\textbf{Student.} A sensitiser in a resist film absorbs a photon and passes an electron, or its excitation energy, to a photoacid generator nearby. I would draw a sphere around the sensitiser, say that a generator inside it is reached and a generator outside it is not, and multiply the volume of the sphere by the density of generators. But if the transfer rate falls exponentially with distance, there is no such boundary. What is the probability of transfer then?

\textbf{Lecturer.} At low density it is still the density times a volume. That volume is the volume of your sphere plus a correction which we can find in closed form. We need four premises.

\begin{enumerate}
\item One sensitiser, at the origin, is excited at time $t=0$. With no generator present it decays at the first-order rate $1/\tau$, which includes every loss channel other than transfer. The excitation does not move to other sensitisers, and no other excitation competes for the same generators.
\item The film is static: all distances stay fixed while the sensitiser is excited.
\item A generator at centre-to-centre distance $r$ ends the excited state irreversibly at the rate
\begin{equation}\label{eq:rate}
k(r)=\frac{1}{\tau}\,e^{-b(r-R)},
\end{equation}
whatever its orientation, and the rates of different generators add. The constant $b>0$ is the decay constant of the rate itself, not of an amplitude.
\item The generators are points, placed independently and uniformly at number density $n$ in the unbounded three-dimensional region $r>a$. The contact radius $a$ is the distance of closest approach to the sensitiser.
\end{enumerate}

The sensitisation efficiency $\Phi$ is the probability that the excitation ends by transfer, averaged over all placements of the generators. If each photon absorbed by a sensitiser makes one excited state, and each transfer gives one acid molecule with a fixed probability $\eta$, the number of acid molecules per such photon is $\eta\Phi$.

\textbf{Student.} You have smuggled my sphere into the premises. There is a radius $R$ in Eq.~\eqref{eq:rate}.

\textbf{Lecturer.} It is a way of writing the prefactor, and the rate is smooth there. Call the rate at contact $k_a=k(a)$, so that $k(r)=k_a e^{-b(r-a)}$. Comparison with Eq.~\eqref{eq:rate} gives
\begin{equation}\label{eq:R}
R=a+\frac{L}{b},\qquad L\equiv b(R-a)=\ln(k_a\tau).
\end{equation}
So $R$ is the distance at which transfer and natural decay are equally fast. We take $k_a\tau>1$, which makes $L$ positive and puts $R$ outside the contact radius. A large $L$ means that the layer between $a$ and $R$ is many decay lengths $1/b$ thick.

\subsection*{One fixed arrangement}

\textbf{Student.} Then start with one sensitiser and its own neighbours. How do several generators share one excitation?

\textbf{Lecturer.} Let them sit at distances $r_1,\dots,r_N$, and measure each rate in units of the natural decay rate:
\begin{equation}\label{eq:kappa}
\kappa(r)=\tau k(r)=e^{-b(r-R)},\qquad \kappa_i=\kappa(r_i),\qquad K=\sum_{i=1}^{N}\kappa_i .
\end{equation}
By the first and third premises, the probability $S(t)$ that the sensitiser is still excited obeys $dS/dt=-(1+K)S/\tau$ with $S(0)=1$. By premise 2, $K$ is constant in time, so $S(t)=e^{-(1+K)t/\tau}$. Transfer occurs during the interval $dt$ with probability $(K/\tau)S\,dt$. The probability of transfer for this arrangement is therefore
\begin{equation}\label{eq:phi}
\varphi=\int_0^\infty \frac{K}{\tau}\,e^{-(1+K)t/\tau}\,dt=\frac{K}{1+K}.
\end{equation}
For a single generator at distance $r$ this becomes
\begin{equation}\label{eq:p}
p(r)=\frac{\kappa(r)}{1+\kappa(r)}=\frac{1}{1+e^{b(r-R)}}.
\end{equation}
This function has the form of a Fermi function. It approaches one many decay lengths inside $R$, equals $1/2$ at $R$, and falls exponentially outside. It is the soft-edged replacement for your sphere.

\textbf{Student.} Rates add, so why not average $K$ over the placements and put the average into Eq.~\eqref{eq:phi}? That is one elementary integral.

\textbf{Lecturer.} Do the integral and see what it counts. A shell of thickness $dr$ holds on average $4\pi n r^2dr$ generators. With angle brackets for the average over placements, $\langle K\rangle=nU$, and the substitution $r=a+u$ gives
\begin{equation}\label{eq:U}
U=4\pi\int_a^\infty r^2\kappa(r)\,dr
=4\pi e^{L}\left(\frac{a^2}{b}+\frac{2a}{b^2}+\frac{2}{b^3}\right).
\end{equation}
A generator at contact contributes $e^{L}$ to $K$, yet it cannot take more than the one excitation that is there. Your average shares its surplus rate among other sensitisers, which in a static film have no access to that generator. In mathematical terms, $K/(1+K)$ is concave, and Jensen's inequality gives $\Phi\le nU/(1+nU)$. Your recipe yields an upper bound. The efficiency is $\Phi=\langle\varphi\rangle$, with the probability formed first and the average taken afterwards.

\subsection*{The average over placements}

\textbf{Student.} But $\varphi$ has all the generators in its denominator. The average does not split into one factor for each generator.

\textbf{Lecturer.} It splits if we keep the time integral. With the reduced time $x=t/\tau$,
\begin{equation}\label{eq:laplace}
1-\varphi=\frac{1}{1+K}=\int_0^\infty e^{-x}\prod_{i=1}^{N}e^{-\kappa_i x}\,dx .
\end{equation}
Place the $N$ generators independently in the finite region $a<r<\rho$, of volume $\Omega=4\pi(\rho^3-a^3)/3$, with $N=n\Omega$. Each distance then has the probability density $4\pi r^2/\Omega$, and each factor in the product has the average
\begin{equation}\label{eq:factor}
\left\langle e^{-\kappa_i x}\right\rangle=1-\frac{W_\Omega(x)}{\Omega},\qquad
W_\Omega(x)=4\pi\int_a^\rho r^2\left[1-e^{-\kappa(r)x}\right]dr .
\end{equation}
By independence, the average of the product is $[1-nW_\Omega(x)/N]^N$. Now let $N$ and $\Omega$ grow at fixed $n$. Since $1-e^{-\kappa x}\le\kappa x$, the function $W_\Omega(x)$ stays below $xU$ and rises to a finite limit $W(x)$. The $N$th power therefore tends to $e^{-nW(x)}$. The averaged integrand of Eq.~\eqref{eq:laplace} is bounded by $e^{-x}$, so dominated convergence lets us take the limit under the integral. Using $\int_0^\infty e^{-x}dx=1$, we obtain
\begin{equation}\label{eq:full}
\Phi=\int_0^\infty e^{-x}\left[1-e^{-nW(x)}\right]dx,\qquad
W(x)=4\pi\int_a^\infty r^2\left[1-e^{-\kappa(r)x}\right]dr .
\end{equation}
Within the four premises this holds at any density.

\textbf{Student.} If it does, it should contain my sphere as a special case.

\textbf{Lecturer.} Let $b\to\infty$ at fixed $R$ and $a$. Then $\kappa$ tends to infinity for $r<R$ and to zero for $r>R$. For each $x>0$ the bracket in $W$ becomes a step, $W$ becomes independent of time, and
\begin{equation}\label{eq:sharp}
\Phi\to\Phi_0=1-e^{-nV_0},\qquad V_0=\frac{4\pi}{3}\left(R^3-a^3\right).
\end{equation}
This is the sharp quenching sphere: $\Phi_0$ is the probability of finding at least one generator between $a$ and $R$. To first order in $n$ it is your product $nV_0$, with the inaccessible core removed.

For finite $b$, the first-order term comes from replacing $1-e^{-nW}$ by $nW$ in Eq.~\eqref{eq:full}. The integrand is positive, so the integrals over $x$ and $r$ can be exchanged, and
\begin{equation}\label{eq:xint}
\int_0^\infty e^{-x}\left(1-e^{-\kappa x}\right)dx=1-\frac{1}{1+\kappa}=p .
\end{equation}
The first-order efficiency is thus $nV$, where the capture volume is
\begin{equation}\label{eq:V}
V=4\pi\int_a^\infty r^2p(r)\,dr=4\pi\int_a^\infty\frac{r^2\,dr}{1+e^{b(r-R)}} .
\end{equation}

\subsection*{What low density means}

\textbf{Student.} I do not accept that replacement. As $x$ grows, the bracket in $W$ tends to one at every distance, so $W(x)$ grows without limit. However small $n$ is, $nW$ is large at late times, and there you have expanded an exponential in a large argument.

\textbf{Lecturer.} Then we bound $\Phi$ from both sides without expanding anything. Both bounds follow from one inequality, valid for $y,z\ge0$:
\begin{equation}\label{eq:ineq}
(1+y)(1+z)=1+y+z+yz\ \ge\ 1+y+z .
\end{equation}
Go back to $N$ generators in the volume $\Omega$, and call their efficiency $\Phi_N$. Write $p_i=p(r_i)$, and let $V_\Omega$ be the integral in Eq.~\eqref{eq:V} cut off at $\rho$, so that $\langle p_i\rangle=V_\Omega/\Omega$.

For the upper bound, apply Eq.~\eqref{eq:ineq} repeatedly to get $1+K\le\prod_i(1+\kappa_i)$. Since $1/(1+\kappa_i)=1-p_i$, taking reciprocals gives $1-\varphi\ge\prod_i(1-p_i)$. The factors are independent, and so
\begin{equation}\label{eq:upper}
1-\Phi_N\ \ge\ \left(1-\frac{nV_\Omega}{N}\right)^{N}\ \longrightarrow\ e^{-nV}.
\end{equation}

For the lower bound, let $K_i=K-\kappa_i$ be the reduced rate of all the generators other than the $i$th. Equation~\eqref{eq:ineq} with $y=\kappa_i$ and $z=K_i$ gives
\begin{equation}\label{eq:split}
\varphi=\sum_{i=1}^{N}\frac{\kappa_i}{1+\kappa_i+K_i}\ \ge\ \sum_{i=1}^{N}\frac{p_i}{1+K_i}.
\end{equation}
Here $p_i$ depends on the position of generator $i$ and $K_i$ on the positions of the others, so the average of each term is a product of two averages. Because $K_i\le K$, the second of these satisfies $\langle1/(1+K_i)\rangle\ge\langle1/(1+K)\rangle=1-\Phi_N$. Adding the $N$ equal terms,
\begin{equation}\label{eq:lower}
\Phi_N\ \ge\ nV_\Omega\left(1-\Phi_N\right).
\end{equation}
Solve this for $\Phi_N$, pass to the unbounded film, and combine the result with Eq.~\eqref{eq:upper}:
\begin{equation}\label{eq:bounds}
\frac{nV}{1+nV}\ \le\ \Phi\ \le\ 1-e^{-nV}\ \le\ nV .
\end{equation}

\textbf{Student.} So $\Phi/(nV)$ is trapped between $1/(1+nV)$ and one, late times included. I had expected the condition for low density to be $na^3\ll1$.

\textbf{Lecturer.} The bounds show that the parameter is $nV$. If $nV\ll1$, the lower bound forces $\Phi$ to agree with $nV$ to within the fraction $nV$. If $nV$ is large, the upper bound keeps $\Phi$ below one while $nV$ exceeds one, however small the core may be. The linear form credits every generator with the probability it would have if it were alone, and Eq.~\eqref{eq:bounds} limits how much the competition among generators takes away.

\subsection*{The capture volume}

\textbf{Student.} That leaves the integral in Eq.~\eqref{eq:V}, and I think it gives my sphere back. The Fermi function falls short of one inside $R$ by as much as it exceeds zero at the same distance outside. The loss and the gain should cancel.

\textbf{Lecturer.} The symmetry is there. Define
\begin{equation}\label{eq:g}
g(s)=\frac{1}{1+e^{bs}},\qquad\text{so that}\qquad p(R+s)=g(s),\quad p(R-s)=1-g(s).
\end{equation}
The last relation follows from $1/(1+e^{-bs})=1-1/(1+e^{bs})$. But the probabilities are weighted by the areas of the shells, and the shell at $R+s$ is larger than the shell at $R-s$. Split the integral at $R$, put $r=R-s$ inside and $r=R+s$ outside, and separate the term that comes from the $1$ in $1-g$:
\begin{equation}\label{eq:three}
V=V_0-4\pi\int_0^{R-a}(R-s)^2g(s)\,ds+4\pi\int_0^\infty(R+s)^2g(s)\,ds .
\end{equation}
The first integral is the loss from generators inside the sphere that fail to take the excitation. The second is the gain from generators outside it that succeed. To pair them shell by shell, extend the first integral to infinity and add back what the extension subtracts:
\begin{equation}\label{eq:paired}
V=V_0+4\pi\int_0^\infty\left[(R+s)^2-(R-s)^2\right]g(s)\,ds+D,
\end{equation}
where
\begin{equation}\label{eq:D}
D=4\pi\int_{R-a}^\infty(R-s)^2g(s)\,ds .
\end{equation}

\textbf{Student.} You have extended it through the core and on to negative radii. There are no generators there.

\textbf{Lecturer.} We have subtracted and added the same convergent integral, so Eq.~\eqref{eq:paired} is an identity, and $D$ keeps account of everything the extension did. We shall bound it after the middle term. In that term the bracket is $4Rs$. With $w=bs$ we need
\begin{equation}\label{eq:eta2}
\int_0^\infty\frac{w\,dw}{1+e^{w}}
=\sum_{m=1}^\infty(-1)^{m+1}\int_0^\infty w\,e^{-mw}\,dw
=\sum_{m=1}^\infty\frac{(-1)^{m+1}}{m^2}=\frac{\pi^2}{12}.
\end{equation}
The first step expands $1/(1+e^w)$ as a geometric series in $e^{-w}$. Integration term by term is allowed because the integrals of the absolute values have the finite sum $\sum_m m^{-2}$. For the last step use Euler's sum $\sum_m m^{-2}=\pi^2/6$. Its even terms add up to a quarter of the whole, and reversing their sign removes twice that amount, which leaves one half. The middle term of Eq.~\eqref{eq:paired} is then
\begin{equation}\label{eq:dV}
\Delta V=4\pi\cdot4R\cdot\frac{1}{b^2}\cdot\frac{\pi^2}{12}=\frac{4\pi}{3}\,\frac{\pi^2R}{b^2},
\end{equation}
and the capture volume is
\begin{equation}\label{eq:Vsum}
V=V_0+\Delta V+D=\frac{4\pi}{3}\left[R^3+\frac{\pi^2R}{b^2}-a^3\right]+D .
\end{equation}
Both $\Delta V$ and $D$ are positive, so the gain outweighs the loss.

\textbf{Student.} A term in $1/b^2$ looks like the start of a series. Where are the terms in $1/b^4$ and $1/b^6$?

\textbf{Lecturer.} They would come from terms in $s^3$ and $s^5$ in the bracket of Eq.~\eqref{eq:paired}. The area of a shell is quadratic in its radius, so the bracket has no such terms. All the rest of $V$ is in $D$, and $D$ carries a factor $e^{-L}$. To see this, put $s=R-a+u$ in Eq.~\eqref{eq:D}. Then $R-s=a-u$, and $g=1/(1+e^{L+bu})<e^{-L}e^{-bu}$. With the abbreviation $A=ba$,
\begin{equation}\label{eq:D0}
0<D<D_0=4\pi e^{-L}\int_0^\infty(a-u)^2e^{-bu}\,du
=\frac{4\pi}{b^3}\,e^{-L}\left[(A-1)^2+1\right].
\end{equation}

\textbf{Student.} An exponential with a prefactor is not yet small. That prefactor grows with the contact radius once $ba>1$, and you must compare $D$ with the terms you keep.

\textbf{Lecturer.} Write those in the same variables, using $bR=A+L$:
\begin{equation}\label{eq:scaled}
V_0=\frac{4\pi}{b^3}\left(A^2L+AL^2+\frac{L^3}{3}\right),\qquad
\Delta V=\frac{4\pi}{3b^3}\,\pi^2(A+L).
\end{equation}
In the ratio $D_0/V_0$, replace $(A-1)^2+1$ by $A^2+2$ in the numerator and drop $AL^2$ from the denominator. Both changes increase the ratio, so
\begin{equation}\label{eq:DV0}
\frac{D}{V_0}<\frac{e^{-L}}{L}\,\frac{A^2+2}{A^2+L^2/3}\ \le\ \frac{e^{-L}}{L}
\qquad\text{for }L^2\ge6 .
\end{equation}
The contact radius has dropped out of this bound. Thus $L\gg1$ suffices to make $D$ a small fraction of the capture volume.

The comparison with the correction $\Delta V$ is a separate question. Multiplying out shows that $(A+L)(A+2/L)\ge A^2+2$, and therefore
\begin{equation}\label{eq:DdV}
\frac{D}{\Delta V}<\frac{3}{\pi^2}\,\frac{A^2+2}{A+L}\,e^{-L}\ \le\ \frac{3}{\pi^2}\left(A+\frac{2}{L}\right)e^{-L}.
\end{equation}
Here the contact radius does enter. The remainder is small compared with the correction if, besides $L\gg1$, we have $e^{L}=k_a\tau\gg ba$.

\subsection*{The result and its range}

\textbf{Student.} Then you have made two approximations, one in the density and one in $L$. I want the final formula with a single statement of its error.

\textbf{Lecturer.} Drop $D$ from Eq.~\eqref{eq:Vsum} and multiply by $n$:
\begin{equation}\label{eq:result}
\boxed{\ \Phi\simeq\Phi_1=\frac{4\pi n}{3}\left[R^3+\frac{\pi^2R}{b^2}-a^3\right]\ }
\end{equation}
For the error, note that $nV=\Phi_1+nD$. The lower bound in Eq.~\eqref{eq:bounds} increases with $nV$, so it remains a lower bound when $nV$ is replaced by the smaller number $\Phi_1$. On the other side, $\Phi\le\Phi_1+nD$, and $nD/\Phi_1<D/V_0$ is bounded by Eq.~\eqref{eq:DV0}. Hence, for $L^2\ge6$,
\begin{equation}\label{eq:error}
\frac{1}{1+\Phi_1}\ \le\ \frac{\Phi}{\Phi_1}\ \le\ 1+\frac{e^{-L}}{L}.
\end{equation}
Equation~\eqref{eq:result} therefore holds under the four premises when $b(R-a)\gg1$ and $\Phi_1\ll1$. Its three terms are the sphere of radius $R$, the net gain from the soft edge, and the excluded core. Relative to the sharp sphere the correction is
\begin{equation}\label{eq:rel}
\frac{\Delta V}{V_0}=\frac{\pi^2R}{b^2\left(R^3-a^3\right)},
\end{equation}
which vanishes as $b\to\infty$ at fixed $R$ and $a$, in agreement with Eq.~\eqref{eq:sharp}.

\textbf{Student.} The soft edge raises the efficiency, and the competition that you dropped lowers it. Perhaps you have kept one small effect while throwing away a larger one of the opposite sign.

\textbf{Lecturer.} We can give a condition that rules this out. By Eq.~\eqref{eq:error}, $\Phi$ is at least $\Phi_1/(1+\Phi_1)$. That exceeds $nV_0$ when $\Phi_1-nV_0>nV_0\Phi_1$, and the left side of this inequality is $n\Delta V$. So
\begin{equation}\label{eq:criterion}
\Phi_1<\frac{\Delta V}{V_0}\quad\Longrightarrow\quad\Phi>nV_0>\Phi_0 .
\end{equation}
At such densities the sharp sphere underestimates the efficiency, in its linear form and in its exponential form, even after competition has been allowed for in full.

\textbf{Student.} I could still rescue the sphere by making it a little larger.

\textbf{Lecturer.} You can reproduce $\Phi_1$ with a sharp sphere whose radius satisfies
\begin{equation}\label{eq:Reff}
R_{\mathrm{eff}}^3=R^3+\frac{\pi^2R}{b^2},\qquad
0<R_{\mathrm{eff}}-R<\frac{\pi^2}{3b^2R}.
\end{equation}
The upper limit follows from $(R+\delta)^3>R^3+3R^2\delta$ with $\delta=\pi^2/(3b^2R)$. But $R_{\mathrm{eff}}$ is not the distance at which transfer and decay are equally fast. If you took it for that distance and inserted it for $R$ in Eq.~\eqref{eq:R}, you would overestimate the contact rate by the factor $e^{b(R_{\mathrm{eff}}-R)}$.

Nor is either radius fixed by the transfer rate alone. At fixed $k_a$, $b$ and $a$, Eq.~\eqref{eq:R} gives $dR/d\ln\tau=1/b$, and differentiating Eq.~\eqref{eq:result} gives
\begin{equation}\label{eq:lifetime}
\frac{d\Phi_1}{d\ln\tau}=\frac{4\pi n}{b}\left(R^2+\frac{\pi^2}{3b^2}\right).
\end{equation}
A longer lifetime helps by pushing the soft edge outwards. Since $R$ is linear in $\ln\tau$, the efficiency $\Phi_1$ is a cubic polynomial in $\ln\tau$, whereas your averaged rate $nU$ of Eq.~\eqref{eq:U} is proportional to $\tau$ itself.

\subsection*{A numerical illustration}

\textbf{Student.} Put in numbers, with phenothiazine as the sensitiser and an imide sulfonate as the generator in a hydroxystyrene film. How far apart are the sphere, your formula and the full integral?

\textbf{Lecturer.} We treat a model of that film with assumed round parameters, so the results belong to the model and are not measured properties of these compounds. Assume a lifetime $\tau=2$~ns, a contact rate $k_a=100$~ns$^{-1}$, a decay constant $b=10$~nm$^{-1}$ and a contact radius $a=0.6$~nm. Load the film with $n=0.005$ generators per nm$^3$.

Equation~\eqref{eq:R} gives $L=5.30$, which satisfies $L^2\ge6$, and $R=1.13$~nm. The sharp sphere has the volume $V_0=5.137$~nm$^3$. The soft edge adds $\Delta V=0.467$~nm$^3$, or 9.1\% of $V_0$, for a total of 5.604~nm$^3$. Numerical integration of Eq.~\eqref{eq:V} gives $V=5.605$~nm$^3$, and the difference lies below the bound $D_0=0.00163$~nm$^3$ of Eq.~\eqref{eq:D0}. That bound is 0.35\% of the correction. The equivalent sharp sphere has the radius $R_{\mathrm{eff}}=1.16$~nm, and mistaking it for $R$ would overestimate the contact rate by a factor of 1.33.

For the efficiency, Eq.~\eqref{eq:result} gives
\begin{equation}\label{eq:number}
\Phi_1=0.02802.
\end{equation}
This is smaller than $\Delta V/V_0=0.0909$, so the condition in Eq.~\eqref{eq:criterion} is met. Equation~\eqref{eq:bounds} confines $\Phi$ between 0.02726 and 0.02764, and numerical evaluation of the double integral in Eq.~\eqref{eq:full} gives $\Phi=0.02759$, inside that interval. The closed formula is high by 1.5\%. The sharp sphere gives $nV_0=0.02568$, which is low by 6.9\%, or in its exponential form $\Phi_0=0.02536$, which is low by 8.1\%.

The two bounds that enclose $\Phi$ close in on the closed formula as the film is diluted, while both forms of the sharp sphere level off at only 0.917 of it. The figure shows each of them divided by $\Phi_1$ as the density $n$ varies, with $\tau$, $k_a$, $b$ and $a$ held at the values above. To the left of the vertical line at $n=0.016$~nm$^{-3}$ the condition in Eq.~\eqref{eq:criterion} holds and even the lower bound lies above $nV_0$; to the right, competition pulls both bounds well below $\Phi_1$.

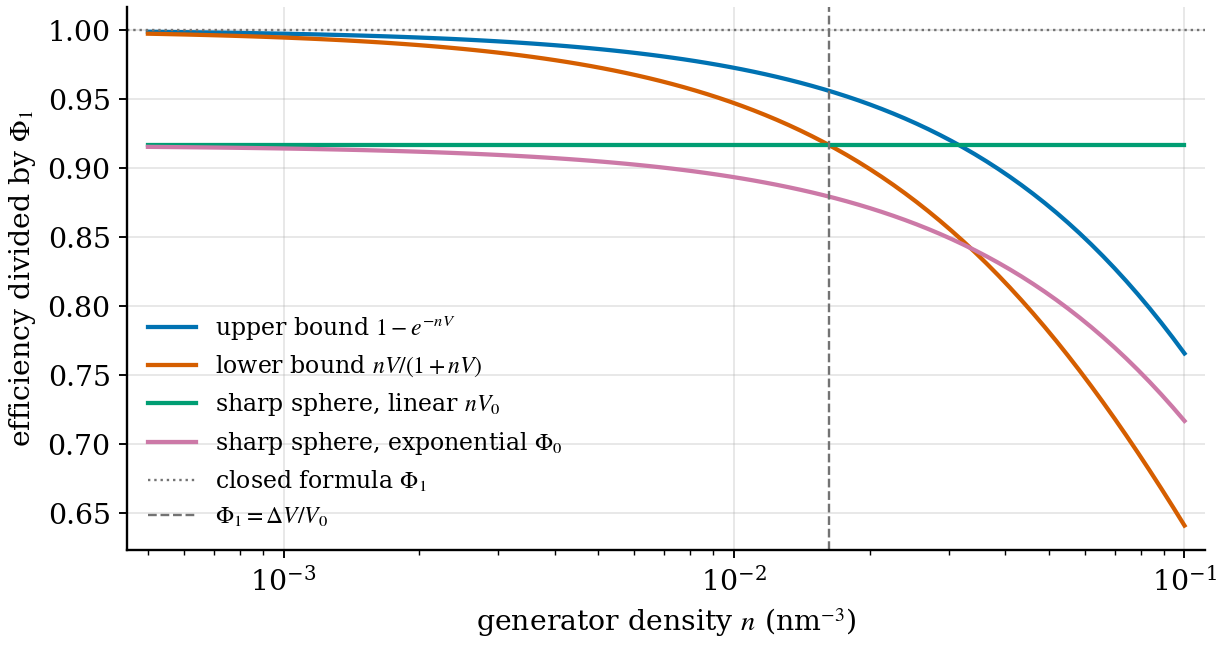

\textbf{Student.} And what would my averaged rate have predicted for the acid?

\textbf{Lecturer.} Equation~\eqref{eq:U} gives $U=126$~nm$^3$, so averaging the rate first yields $nU/(1+nU)=0.386$, too large by a factor of 14. With an assumed probability $\eta=0.5$ that a transfer produces acid, you would have predicted 0.193 acid molecules per photon absorbed by the sensitiser. The static model gives $\eta\Phi=0.0138$, and the closed formula gives $\eta\Phi_1=0.0140$.